# Electrostatic shear constants of a bcc metal (Fuchs constants)

## Result

Point ions of charge $Ze$ on a bcc lattice in a uniform neutralising background resist the two independent cubic shears with

$$C_{44}=\nu_{44}\,\frac{nZ^2e^2}{a},\qquad C'=\frac{C_{11}-C_{12}}{2}=\nu'\,\frac{nZ^2e^2}{a},$$

where $\nu_{44}=$ 0.1828 and $\nu'=$ 0.02449. Here $n$ is the ion density and $a$ is the ion-sphere radius, defined by $4\pi a^3n/3=1$. The derivation expands the Ewald energy to second order in a shear that conserves volume.

## Premises and conventions

- The symbol $e^2$ stands for $q_e^2/(4\pi\varepsilon_0)$, with $q_e$ the elementary charge. The cube edge is $c$, so $n=2/c^3$ and $a=c\,(3/8\pi)^{1/3}$.
- The electrons form a uniform background of charge density $-nZe$. All energy other than the electrostatic energy of this ion-background system depends on volume alone.
- The volume-dependent terms balance the electrostatic pressure, so the undeformed crystal is free of stress.
- The ions are classical and start at rest on their lattice sites. Each primitive cell holds one ion, so a homogeneous deformation leaves no internal coordinate to relax.

## Step 1: two shears that conserve volume

Let $\hat{k}$ and $\hat{s}$ be perpendicular unit vectors. A simple shear of size $\gamma$ moves each lattice vector $\mathbf R$ to

$$\mathbf R'=\mathbf R+\gamma\,\hat{s}\,(\hat{k}\cdot\mathbf R).$$

Its matrix $F=1+\gamma\,\hat{s}\hat{k}^T$ has determinant $1+\gamma\,\hat{s}\cdot\hat{k}=1$ at any $\gamma$. The terms that depend on volume alone therefore drop out, and the energy density changes by $n[U(\gamma)-U(0)]$, where $U$ is the electrostatic energy per ion.

For a stress-free cubic crystal, Hooke's law gives the energy density

$$w=\tfrac12C_{11}(e_{xx}^2+e_{yy}^2+e_{zz}^2)+C_{12}(e_{xx}e_{yy}+e_{yy}e_{zz}+e_{zz}e_{xx})+2C_{44}(e_{xy}^2+e_{yz}^2+e_{zx}^2).$$

Here $e_{ij}$ is the symmetric part of the displacement gradient. Two choices of direction isolate the two shear constants.

1. For $\hat{k}=[100]$ and $\hat{s}=[010]$, the strain is $e_{xy}=\gamma/2$. Then $w=\tfrac12C_{44}\gamma^2$.
2. For $\hat{k}=[110]/\sqrt2$ and $\hat{s}=[1\bar10]/\sqrt2$, the strains are $e_{xx}=-e_{yy}=\gamma/2$ and $e_{xy}=0$. Then $w=\tfrac14(C_{11}-C_{12})\gamma^2=\tfrac12C'\gamma^2$.

In both cases the shear constant is $nU''(0)$. Reflecting $\hat{s}$ maps the bcc lattice onto itself and changes $\gamma$ into $-\gamma$. Hence $U$ is even in $\gamma$ and has no linear term.

## Step 2: the Ewald energy

Split the Coulomb kernel with a parameter $\eta>0$:

$$\frac1r=\frac{\operatorname{erfc}(\eta r)}{r}+\frac{\operatorname{erf}(\eta r)}{r}.$$

Each part acts on the total charge, ions plus background. Take the potential to be periodic with zero mean. The cell is neutral, so this choice of constant does not affect the energy. The background has uniform density and thus contributes nothing to $\tfrac12\int\rho\,\varphi\,d^3r$. What remains is $U=\tfrac12Ze\,\varphi_0$, where $\varphi_0$ is the potential at one ion without that ion's own Coulomb term.

**Short-range part.** The other ions contribute $\sum_{\mathbf R\ne0}\operatorname{erfc}(\eta R)/R$. The background contributes

$$-n\int_0^\infty4\pi r\operatorname{erfc}(\eta r)\,dr=-\frac{\pi n}{\eta^2}.$$

**Long-range part.** The function $\operatorname{erf}(\eta r)/r$ is the potential of the unit Gaussian charge $(\eta/\sqrt\pi)^3e^{-\eta^2r^2}$. The Fourier transform of this charge is $e^{-k^2/4\eta^2}$, so Poisson's equation gives the transform $4\pi e^{-k^2/4\eta^2}/k^2$ for the potential. Summed over all lattice sites, the potential has Fourier coefficients equal to $n$ times this transform at the reciprocal vectors $\mathbf G$. The total charge has no $\mathbf G=0$ component, so that term is absent. The sum includes the ion at the origin, whose share $\lim_{r\to0}\operatorname{erf}(\eta r)/r=2\eta/\sqrt\pi$ must be subtracted.

Together,

$$U=\frac{Z^2e^2}{2}\left[\sum_{\mathbf R\ne0}\frac{\operatorname{erfc}(\eta R)}{R}+4\pi n\sum_{\mathbf G\ne0}\frac{e^{-G^2/4\eta^2}}{G^2}-\frac{\pi n}{\eta^2}-\frac{2\eta}{\sqrt\pi}\right].$$

For the bcc lattice, $\mathbf R/c$ runs over all integer triples and all triples of half-odd integers. The reciprocal vectors are $\mathbf G=(2\pi/c)(h,k,l)$ with $h+k+l$ even, because the two ions in the cube give the factor $1+e^{i\pi(h+k+l)}$, which vanishes for an odd sum.

## Step 3: second derivative of each term

Hold $\eta$ fixed during the shear. Since $n$ is also fixed, the last two terms of $U$ do not change.

**Direct lattice.** Write $R_s=\hat{s}\cdot\mathbf R$ and $R_k=\hat{k}\cdot\mathbf R$. Then

$$R'^2=R^2+2\gamma R_sR_k+\gamma^2R_k^2.$$

Let $\phi(R)=\operatorname{erfc}(\eta R)/R$. Regarded as a function of $R^2$, it has first derivative $\phi'/(2R)$ and second derivative $(\phi''-\phi'/R)/(4R^2)$. The chain rule gives

$$\left.\frac{d^2\phi}{d\gamma^2}\right|_0=A(R)\,R_s^2R_k^2+B(R)\,R_k^2,$$

with $A=(\phi''-\phi'/R)/R^2$ and $B=\phi'/R$. Differentiation of $\phi$ yields

$$A(R)=\frac{3\operatorname{erfc}(\eta R)}{R^5}+\frac{2\eta}{\sqrt\pi}e^{-\eta^2R^2}\left(\frac3{R^4}+\frac{2\eta^2}{R^2}\right),$$

$$B(R)=-\frac{\operatorname{erfc}(\eta R)}{R^3}-\frac{2\eta}{\sqrt\pi}\frac{e^{-\eta^2R^2}}{R^2}.$$

**Reciprocal lattice.** The products $\mathbf G\cdot\mathbf R$ must keep their values, so $\mathbf G$ transforms with the inverse transpose of $F$:

$$\mathbf G'=\mathbf G-\gamma\,\hat{k}\,G_s,\qquad G'^2=G^2-2\gamma G_sG_k+\gamma^2G_s^2.$$

Put $\beta=1/(4\eta^2)$ and $g(G)=e^{-\beta G^2}/G^2$. With $Q=G^2$, the derivatives are

$$\frac{dg}{dQ}=-e^{-\beta Q}\left(\frac\beta Q+\frac1{Q^2}\right),\qquad\frac{d^2g}{dQ^2}=e^{-\beta Q}\left(\frac{\beta^2}Q+\frac{2\beta}{Q^2}+\frac2{Q^3}\right).$$

The chain rule now gives

$$\left.\frac{d^2g}{d\gamma^2}\right|_0=P(G)\,G_s^2G_k^2+S(G)\,G_s^2,$$

$$P(G)=e^{-\beta G^2}\left(\frac8{G^6}+\frac{8\beta}{G^4}+\frac{4\beta^2}{G^2}\right),\qquad S(G)=-e^{-\beta G^2}\left(\frac2{G^4}+\frac{2\beta}{G^2}\right).$$

## Step 4: cubic symmetry

Reflections and permutations of the cube axes map both lattices onto themselves. In a sum with a weight that depends on length alone, $R_k^2$ may therefore be replaced by $R^2/3$ and $G_s^2$ by $G^2/3$. The two shears then differ in their quartic factor:

$$m_{44}(\mathbf V)=V_x^2V_y^2,\qquad m'(\mathbf V)=\tfrac14(V_x^2-V_y^2)^2.$$

Either constant follows by inserting its own $m$ into

$$C=\frac{nZ^2e^2}{2}\left\{\sum_{\mathbf R\ne0}\left[A\,m(\mathbf R)+\frac{B R^2}{3}\right]+4\pi n\sum_{\mathbf G\ne0}\left[P\,m(\mathbf G)+\frac{S G^2}{3}\right]\right\}.$$

The braces have the dimension of an inverse length. Multiplying half their value by $a$ gives the pure numbers $\nu_{44}$ and $\nu'$.

## Step 5: the lattice sums

The sums are evaluated at $\eta c=$ 1.8.

| Quantity | Unit | Value |
|---|---|---|
| $U$ | $Z^2e^2/a$ | −0.8959 |
| $C_{44}$ | $nZ^2e^2/a$ | 0.1828 |
| $C'$ | $nZ^2e^2/a$ | 0.02449 |

Three checks support these values:

- The kernel splitting is an identity, so the result must not depend on $\eta$. Repeating both sums at $\eta c=$ 1.6 reproduces both constants.
- The full Ewald energy of the lattice sheared by $\gamma=$ 0.002 gives the same constants through $U''(0)\simeq2[U(\gamma)-U(0)]/\gamma^2$.
- The three tabulated values satisfy $C'+\tfrac32C_{44}=-nU/3$ within the numerical tolerance of the calculation.

## Step 6: bare transverse sound velocities

Consider a displacement $\mathbf u=\hat{s}\,\psi(\hat{k}\cdot\mathbf r,t)$ with a wavelength long compared with $c$. Its local deformation is the simple shear of Step 1 with $\gamma=\psi'$, where the prime denotes the derivative along $\hat{k}$. The ion density is unchanged, so the wave creates no macroscopic charge. With ion mass $M$, the Lagrangian density to second order is

$$\mathcal L=\tfrac12nM\dot\psi^2-\tfrac12C\,\psi'^2.$$

The Euler–Lagrange equation is $nM\ddot\psi=C\psi''$, hence

$$v=\sqrt{\frac{C}{nM}}=\sqrt{\frac{\nu Z^2e^2}{aM}}.$$

The constant is $C_{44}$ for the wave along $[100]$ polarised along $[010]$. It is $C'$ for the wave along $[110]$ polarised along $[1\bar10]$. In each case the reflection that reverses $\hat{s}$ leaves $\hat{k}$ and the third axis unchanged. The chosen polarisation therefore does not mix with the other two.

The same velocity follows from the ionic equations of motion. For wave vector $\mathbf k=k\hat{k}$ and $\hat{s}\perp\hat{k}$, the harmonic force on an ion gives

$$M\omega^2=Z^2e^2\left\{\sum_{\mathbf R\ne0}(1-\cos\mathbf k\cdot\mathbf R)(AR_s^2+B)+4\pi n\sum_{\mathbf G\ne0}G_s^2\left[g(|\mathbf G+\mathbf k|)-g(G)\right]\right\}.$$

The first sum uses $\partial_s^2\phi=AR_s^2+B$. The second uses $(\mathbf G+\mathbf k)\cdot\hat{s}=G_s$, and its $\mathbf G=0$ term vanishes because $\mathbf k\cdot\hat{s}=0$. Evaluated for the $[1\bar10]$ mode at $kc=$ 0.0141, this expression gives $\omega^2/k^2=C'/(nM)$ within the numerical tolerance.

## Illustration: anisotropy ratio of a bcc lithium model

Take a bcc lithium model with $Z=1$, ion mass 6.94 amu and an assumed cube edge $c=$ 3.5 Å. The ion-sphere radius is then $a=$ 1.72 Å, and the unit of stiffness $nZ^2e^2/a$ is 62.4 GPa.

| Shear wave | Stiffness (GPa) | Bare velocity (m/s) |
|---|---|---|
| $[100]$, polarised $[010]$ | $C_{44}=$ 11.4 | 4610 |
| $[110]$, polarised $[1\bar10]$ | $C'=$ 1.53 | 1690 |

The anisotropy ratio is

$$\frac{C_{44}}{C'}=\frac{2C_{44}}{C_{11}-C_{12}}=\frac{\nu_{44}}{\nu'},$$

which equals 7.46. An elastically isotropic cubic crystal has $C_{11}-C_{12}=2C_{44}$ and hence a ratio of 1. The two bare velocities differ by the square root of the anisotropy ratio, a factor of 2.73.

The common factor $nZ^2e^2/a$ cancels in the ratio. The assumed cube edge therefore sets the stiffnesses and velocities of the model, while the anisotropy follows from the bcc geometry and the Coulomb law under the stated premises.

The plot below shows the change in the full Ewald energy per ion, in units of $Z^2e^2/a$, for the two shears at fixed volume, evaluated at $\eta c=$ 1.8. Both curves have their minimum at the undeformed lattice, but the energy rises much more slowly for the $[110]$ shear. Their curvatures at $\gamma=0$ are $\nu_{44}$ and $\nu'$, whose ratio is the anisotropy ratio 7.46.

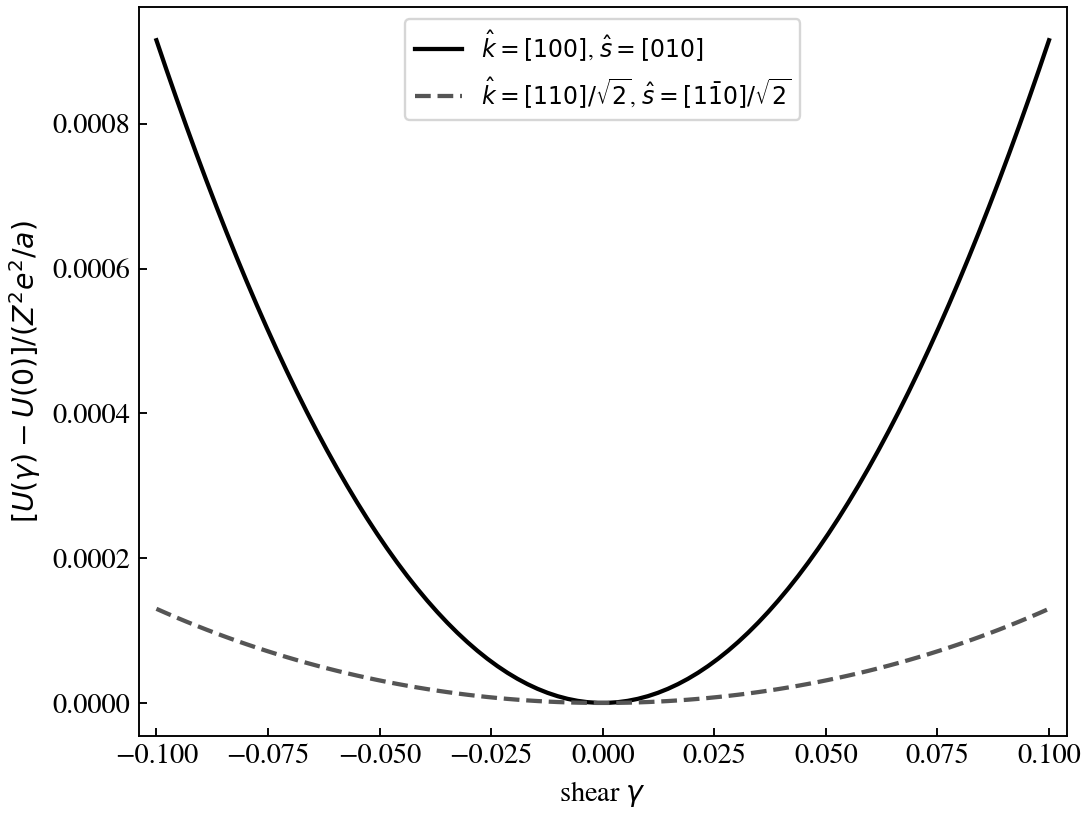

